# Depth gained before a polymer neck closes

## Premises

I take a cylindrical hole of diameter $D$ in a dielectric, etched in a carbon-rich C₄F₆ step. Polymer forms a thin neck at the mouth, whose radius shrinks from $D/2$ at a constant rate $g$. With neck diameter $d_n=D-2gt$, the relative opening and the closure time are

$$x=\frac{d_n}{D}=1-\frac{t}{t_c},\qquad t_c=\frac{D}{2g}.$$

Etchant neutrals reach the neck from the plasma with constant flux $\Gamma$. The bottom stays flat with diameter $D$, and removing unit volume consumes $N$ neutrals. I define $R_0=\Gamma/N$ and take transport to be quasi-steady, with no storage of neutrals in the hole.

## General bound

The neck admits $\Gamma\pi d_n^2/4$ neutrals per unit time, and an etch rate $R$ consumes $NR\pi D^2/4$. Consumption cannot exceed supply, so $R\le R_0x^2$. Using $dt=-t_c\,dx$, I find for the depth added before closure

$$\Delta h\le R_0t_c\int_0^1x^2\,dx=\frac{R_0D}{6g}\equiv\Delta h_{\max}.$$

## Two-site model

My two sites are the bottom and the underside of the neck plane, with uniform arrival fluxes $J_b$ and $J_n$ per unit hole cross-section. The sidewall neither absorbs neutrals nor reverses their vertical motion. At the bottom a neutral reacts with probability $s$, where $0<s\le1$, or returns upward. At the neck plane it escapes with probability $x^2$, the open area fraction, or is reflected downward. Hence

$$J_b=x^2\Gamma+(1-x^2)J_n,\qquad J_n=(1-s)J_b.$$

Eliminating $J_n$ gives

$$R=\frac{sJ_b}{N}=R_0x^2\,\frac{s}{s+(1-s)x^2}.$$

For $s=1$ this is $R_0x^2$, so the model attains the bound. The depth added up to time $t$ is then $\Delta h_{\max}(1-x^3)$, and 7/8 of the total is gained by $t_c/2$.

For $s<1$ I set $a^2=s/(1-s)$, so that $R=R_0a^2x^2/(a^2+x^2)$. Writing $x^2/(a^2+x^2)=1-a^2/(a^2+x^2)$ and integrating,

$$\Delta h=\frac{R_0D}{6g}\,F,\qquad F=3a^2\left(1-a\arctan\frac1a\right),$$

with $F\to1$ as $s\to1$.

## Numbers

For $g$ = 3 nm/min I assume $D$ = 100 nm, $R_0$ = 500 nm/min and the values of $s$ below. The model neck closes after 16.7 min, and $\Delta h_{\max}$ = 2.78 µm. The added aspect ratio is at most $R_0/(6g)$ = 27.8, independent of $D$ at fixed $R_0$ and $g$.

| $s$ | Initial rate $sR_0$ (nm/min) | $F$ | $\Delta h$ (µm) |
|---|---|---|---|
| 0.1 | 50 | 0.195 | 0.540 |
| 0.5 | 250 | 0.644 | 1.79 |
| 0.9 | 450 | 0.938 | 2.61 |
| 1 | 500 | 1 | 2.78 |

## Comparison with the bound

The two site equations give

$$R_0x^2-R=\frac{x^2J_n}{N}.$$

The shortfall is thus the flux escaping back through the neck. It is positive for $s<1$ while the neck is open, so equality requires $s=1$.

I must not replace $R_0$ in the bound by the initial rate $R(0)=sR_0$. For $s<1$ and $0<x<1$,

$$\frac{R}{R(0)}=\frac{x^2}{s+(1-s)x^2}>x^2,$$

because the narrowing neck returns unreacted neutrals to the bottom. The depth then exceeds $R(0)D/(6g)$ by the factor $F/s$, which is 1.95 at $s$ = 0.1.

Finally, a target added depth $H$ requires $g\le R_0D/(6H)$. For $H$ = 4 µm this means $g\le$ 2.08 nm/min, so at 3 nm/min the model hole clogs short of the target for every $s$.

The plot below shows the depth added before closure against $s$, with $g$ = 3 nm/min, $D$ = 100 nm and $R_0$ = 500 nm/min held fixed. For $0<s<1$ the two-site depth lies above the straight line $R(0)D/(6g)$ and below the bound $\Delta h_{\max}$ = 2.78 µm. All three meet at $s=1$, still short of the target $H$ = 4 µm.

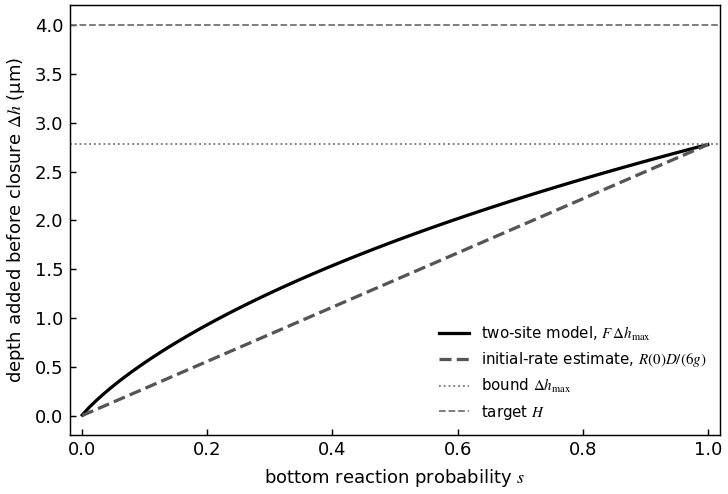

